\section*{The Magnus expansion: a wrong derivative and its repair}

Model a graded AlGaAs barrier by a constant effective mass $m$ and a band edge $V$ equal to $0$ for $x<0$, $V_0x/L$ for $0\le x\le L$, and $V_0$ for $x>L$. An electron of energy $E>V_0>0$ arrives at normal incidence. With $t=x/L$ and primes denoting $d/dt$, the Schr\"odinger equation is $\psi''=q\psi$, where $q=q_0+bt$, $q_0=-2mL^2E/\hbar^2$ and $b=2mL^2V_0/\hbar^2$. The transfer matrix carrying $(\psi,\psi')^T$ from $0$ to $t$ obeys
\begin{equation}
U'=AU,\qquad U(0)=1,\qquad A=\begin{pmatrix}0&1\\ q&0\end{pmatrix}.
\end{equation}
We seek $U=e^{\Omega}$ with $\Omega(0)=0$.

\paragraph{A wrong attempt.} Differentiate as though $\Omega$ were a number:
\begin{equation}\label{eq:slip}
(e^{\Omega})'=\Omega'e^{\Omega}\qquad\text{(wrong)}.
\end{equation}
Then $\Omega'=A$, so
\begin{equation}
U_{\rm w}=\exp\begin{pmatrix}0&t\\ q_0t+bt^2/2&0\end{pmatrix}\qquad\text{(wrong)}.
\end{equation}
At $t=1$ this describes a flat layer of height $V_0/2$.

\paragraph{The symptom.} The entry $U_{11}$ must solve $\psi''=q\psi$ with $\psi(0)=1$, $\psi'(0)=0$. Power series give
\begin{align}
U_{11}&=1+\tfrac12q_0t^2+\tfrac16bt^3+O(t^4),\\
(U_{\rm w})_{11}&=1+\tfrac12q_0t^2+\tfrac14bt^3+O(t^4).
\end{align}
For $b\ne0$, $U_{\rm w}$ violates the equation it was meant to solve.

\paragraph{The faulty line.} Equation~\eqref{eq:slip} moves $\Omega'$ past $\Omega$. Already the quadratic term of the exponential gives $(\Omega^2/2)'=\Omega'\Omega+\frac12[\Omega,\Omega']$, and in the attempt $[\Omega,\Omega']=\frac12bt^2\sigma_z$, with $\sigma_z=\mathrm{diag}(1,-1)$.

\paragraph{The mended derivation.} Define $\mathrm{ad}_\Omega X=[\Omega,X]$. Duhamel's formula and $e^{s\Omega}Xe^{-s\Omega}=e^{s\,\mathrm{ad}_\Omega}X$ give
\begin{equation}
A=(e^\Omega)'e^{-\Omega}=\int_0^1e^{s\Omega}\Omega'e^{-s\Omega}\,ds
=\frac{e^{\mathrm{ad}_\Omega}-1}{\mathrm{ad}_\Omega}\,\Omega'.
\end{equation}
Invert using $z/(e^z-1)=\sum_kB_kz^k/k!$, with Bernoulli numbers $B_0=1$, $B_1=-\frac12$, $B_2=\frac16$. If all eigenvalues of $\mathrm{ad}_\Omega$ have modulus below $2\pi$,
\begin{equation}
\Omega'=\sum_{k=0}^\infty\frac{B_k}{k!}\,\mathrm{ad}_\Omega^kA .
\end{equation}
The slip retained just $k=0$. Write $\Omega=\sum_n\Omega_n$, with $\Omega_n$ of degree $n$ in $A$ and $\Omega_n(0)=0$. Matching degrees gives $\Omega_1'=A$ and, for $n\ge2$,
\begin{equation}
\Omega_n'=\sum_{k=1}^{n-1}\frac{B_k}{k!}
\sum_{\substack{j_1+\dots+j_k=n-1\\ j_i\ge1}}
\mathrm{ad}_{\Omega_{j_1}}\cdots\mathrm{ad}_{\Omega_{j_k}}A .
\end{equation}
Thus $\Omega_2'=-\frac12[\Omega_1,A]$ and $\Omega_3'=-\frac12[\Omega_2,A]+\frac1{12}[\Omega_1,[\Omega_1,A]]$. With $A_i=A(t_i)$,
\begin{equation}
\Omega_2=\frac12\int_0^tdt_1\int_0^{t_1}dt_2\,[A_1,A_2].
\end{equation}
On the ordered region $t>t_1>t_2>t_3>0$, the integrand of $\Omega_3$ is
\begin{equation}
\tfrac14[A_1,[A_2,A_3]]+\tfrac1{12}\bigl([A_2,[A_3,A_1]]+[A_3,[A_2,A_1]]\bigr).
\end{equation}
The Jacobi identity, $[A_2,[A_3,A_1]]=[A_3,[A_2,A_1]]-[A_1,[A_2,A_3]]$, yields
\begin{equation}
\Omega_3=\frac16\int_0^tdt_1\int_0^{t_1}dt_2\int_0^{t_2}dt_3\,
\bigl([A_1,[A_2,A_3]]+[A_3,[A_2,A_1]]\bigr).
\end{equation}

\paragraph{The size of the error.} For the ramp, $[A_1,A_2]=b(t_2-t_1)\sigma_z$, and integration to $t=1$ gives
\begin{equation}
\Omega_1=\begin{pmatrix}0&1\\ q_0+b/2&0\end{pmatrix},\quad
\Omega_2=-\frac{b}{12}\sigma_z,\quad
\Omega_3=-\frac{b^2}{120}\begin{pmatrix}0&0\\1&0\end{pmatrix}.
\end{equation}
Assume the model parameters $m=0.07\,m_e$, $L=2$ nm and $V_0=0.2$ eV, and take $E=0.25$ eV. Then $q_0=-1.84$ and $b=1.47$. Since $\|A\|_2=\max(1,|q|)\le|q_0|<\pi$, the sufficient condition for convergence of the Magnus series, $\int_0^1\|A\|_2\,dt<\pi$, holds.

The reference solution is $U_{\rm ref}=W(1)W(0)^{-1}$, where the columns of $W$ are $(\psi,\psi')^T$ for the Airy functions $\psi=\mathrm{Ai}(\xi)$ and $\mathrm{Bi}(\xi)$, with $\xi=b^{1/3}(t+q_0/b)$. Each exponent is traceless, so $\det U=1$, and matching to plane waves with $\kappa_0=\sqrt{-q_0}$ and $\kappa_1=\sqrt{-q_0-b}$ gives the reflection probability
\begin{equation}
R=1-\frac{4\kappa_0\kappa_1}{(\kappa_1U_{11}+\kappa_0U_{22})^2+(\kappa_0\kappa_1U_{12}-U_{21})^2}.
\end{equation}
The table lists $R$ and the matrix error in the Frobenius norm.
\begin{center}
\begin{tabular}{lcc}
\hline
$U$ & $R$ & $\|U-U_{\rm ref}\|_F$\\
\hline
$e^{\Omega_1}$ (the wrong answer) & 0.0554 & 0.156\\
$e^{\Omega_1+\Omega_2}$ & 0.1052 & 0.021\\
$e^{\Omega_1+\Omega_2+\Omega_3}$ & 0.1051 & 0.012\\
$U_{\rm ref}$ & 0.1099 & 0\\
\hline
\end{tabular}
\end{center}
In this model the slip underestimates the reflection by 50\%. Each of the two commutator terms reduces the matrix error, and with both included the error in $R$ is 4.4\%.

Restoring the commutator terms $\Omega_2$ and $\Omega_3$ improves the reflection probability at other ramp widths too, as the plot of $R$ against $L$ shows for fixed $m=0.07\,m_e$, $V_0=0.2$ eV and $E=0.25$ eV. As $L\to0$ the commutators vanish and all four curves approach the value for an abrupt step, $R=0.146$. As the ramp widens, the wrong answer falls much too fast, while the two mended curves nearly coincide and stay far closer to the reference.

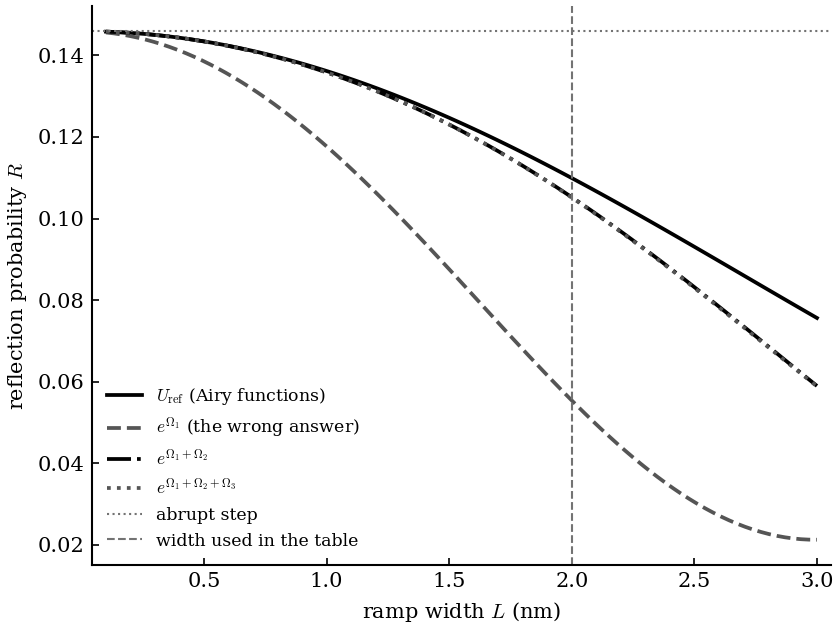

